Second-order self-energy of a half-filled impurity, with a flat model Weiss spectrum. I want to know when a shortcut can replace the full thermal convolution. Orange follows grey from the left edge up to $B$; black joins grey only partway up the slope, but then stays with it over the hump.

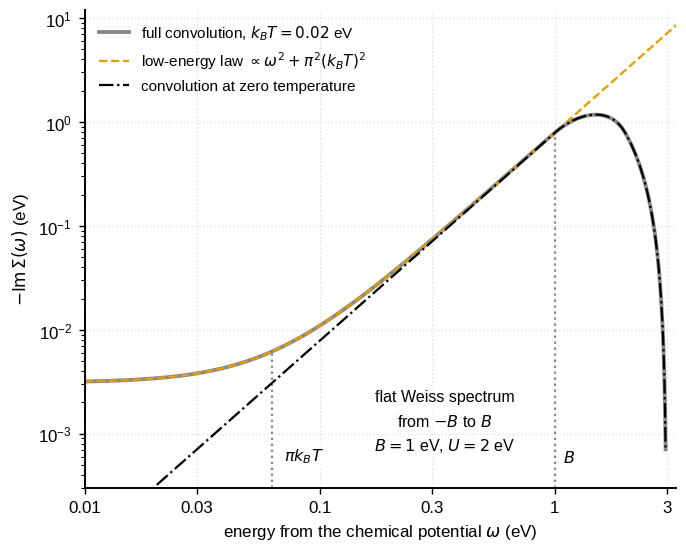

Guess: below $B$, black lacks only a constant thermal term. Test at $\omega=0.1$ eV: grey reads about 11 meV, black about 8. The missing 3 meV should be the height at which grey levels off on the left. It is.

So black's relative shortfall is $1/[1+(\omega/\pi k_BT)^2]$, which drops to 10% at $\omega=3\pi k_BT\approx0.19$ eV.

Above $B$, orange fails for another reason. It keeps counting decays into two particles and a hole, as if the Weiss spectrum never ended. Each of the three can carry at most $B$, so the rate must die near $3B$, where grey and black plunge together.

My choice:

- **Orange** below $B$: a closed formula, thermal floor included. Its reach this far relies on the flat spectrum.
- **Black** above $B$: band edges matter, and this temperature hardly does.
- **Full convolution** when one curve must cover both ends, as for $\mathrm{Re}\,\Sigma$, which draws on all energies.